## Must every main diffusion coefficient be positive?

**Lecturer:** Take a model γ-phase (fcc) Ni–Cr–Al film on a wafer: isothermal, stress-free, with constant molar volume and no gradient energy. Cr is component 1, Al is 2, and Ni is dependent. In the frame where the three fluxes sum to zero, the fluxes per total molar density are

$$j_i=-\sum_k D_{ik}\nabla x_k,\qquad D=LG,\qquad G_{ik}=\frac{\partial^2 (g/RT)}{\partial x_i\,\partial x_k},$$

with $g$ the molar Gibbs energy. $L$ is symmetric (Onsager) and taken as positive definite. I assume $G_{11}=$ 4, $G_{22}=$ 9 and

$$L=L_0\begin{pmatrix}1&−1\\−1&2\end{pmatrix},$$

with $L_0=$ 10 nm²/s. Let $G_{12}$ rise from zero. Where is the spinodal, at which $G$ stops being positive definite?

### Wrong attempt

**Student:**
1. In a stable film, $L$ and $G$ are positive definite.
2. So $D_{11}>0$ and $D_{22}>0$.
3. $D_{11}=L_{11}G_{11}+L_{12}G_{12}$ vanishes before $D_{22}$ does, so the spinodal is at $G_{12}=-L_{11}G_{11}/L_{12}=$ 4.

### Symptom

**Lecturer:** Put your value into $\det G=G_{11}G_{22}-G_{12}^2$.

**Student:** I get 20. It should be zero.

### Faulty line

**Lecturer:** Line 2 fails. $LG$ need not be symmetric, and the term $L_{12}G_{12}$ can outweigh $L_{11}G_{11}$.

**Student:** But with $D_{11}<0$, a Cr ripple would grow!

**Lecturer:** Alone, it does at first. Yet small ripples with amplitudes $u=(u_1,u_2)$ and wavenumber $k$ obey $\dot u=-k^2Du$, so

$$\frac{d}{dt}\,\tfrac12u^TGu=-k^2(Gu)^TL(Gu)<0\qquad(u\neq0).$$

The free energy falls whatever the sign of $D_{11}$.

### Mended derivation

**Student:** Then what must be positive?

**Lecturer:** The eigenvalues. For positive definite $G$,

$$G^{1/2}DG^{-1/2}=G^{1/2}LG^{1/2}.$$

The right side is symmetric, and $v^TG^{1/2}LG^{1/2}v=(G^{1/2}v)^TL(G^{1/2}v)>0$ for $v\neq0$. So $D$ has real, positive eigenvalues

$$\lambda_\pm=\tfrac12\left[D_{11}+D_{22}\pm\sqrt{(D_{11}-D_{22})^2+4D_{12}D_{21}}\right].$$

For a real 2×2 matrix this is equivalent to Kirkaldy's inequalities:

$$D_{11}+D_{22}>0,\quad D_{11}D_{22}-D_{12}D_{21}>0,\quad (D_{11}-D_{22})^2+4D_{12}D_{21}\ge0.$$

**Student:** So one main coefficient may be negative?

**Lecturer:** One, but not both, since their sum is positive. And $\det D=\det L\,\det G$ reaches zero with $\det G$, at

$$G_{12}=\sqrt{G_{11}G_{22}}.$$

That is 6 here.

### Size of the error

**Student:** My spinodal was 33 % too low. What happens in between?

**Lecturer:** Take $G_{12}=$ 5:

$$D=L_0\begin{pmatrix}−1&−4\\6&13\end{pmatrix}.$$

The eigenvalues are 10 and 110 nm²/s. You would call this model film unstable; both its modes decay.

$D_{11}$ and the smaller eigenvalue $\lambda_-$ are plotted against $G_{12}$, with $G_{11}=$ 4, $G_{22}=$ 9 and the matrix $L$ above held fixed. Between your value, $G_{12}=$ 4, and the spinodal at 6, $D_{11}$ is negative while $\lambda_-$ is still positive. Only at the spinodal does $\lambda_-$ cross zero.

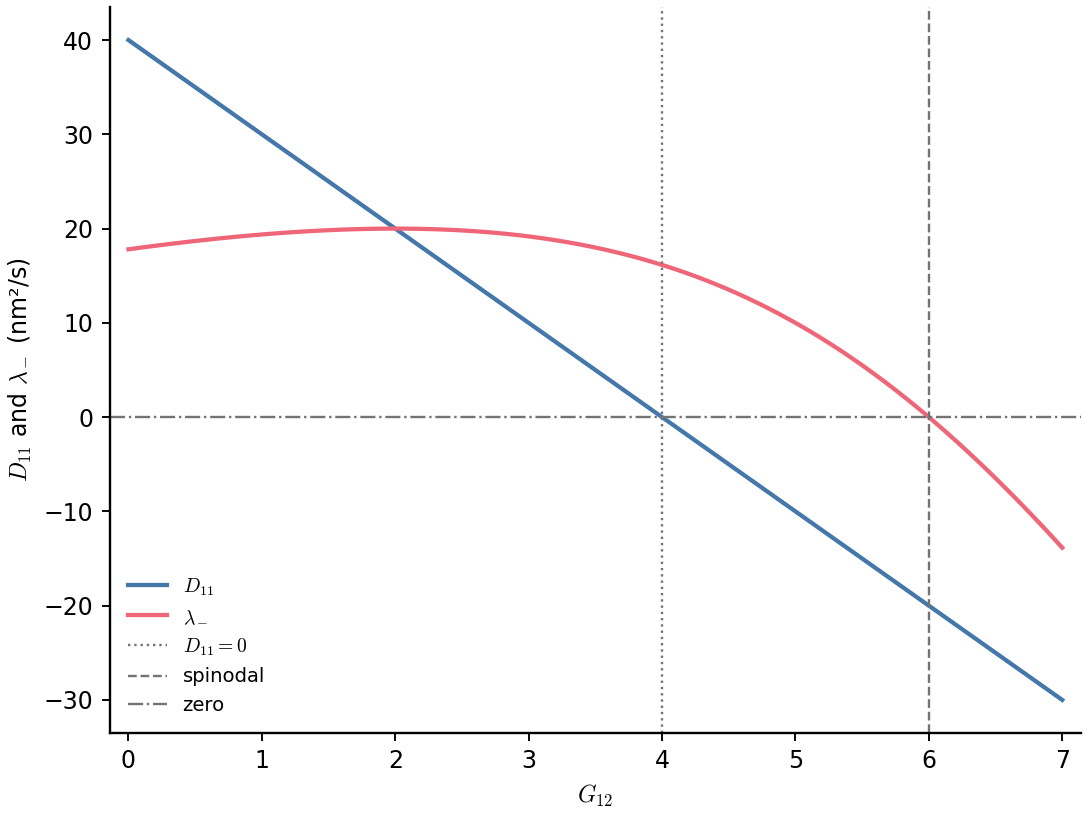

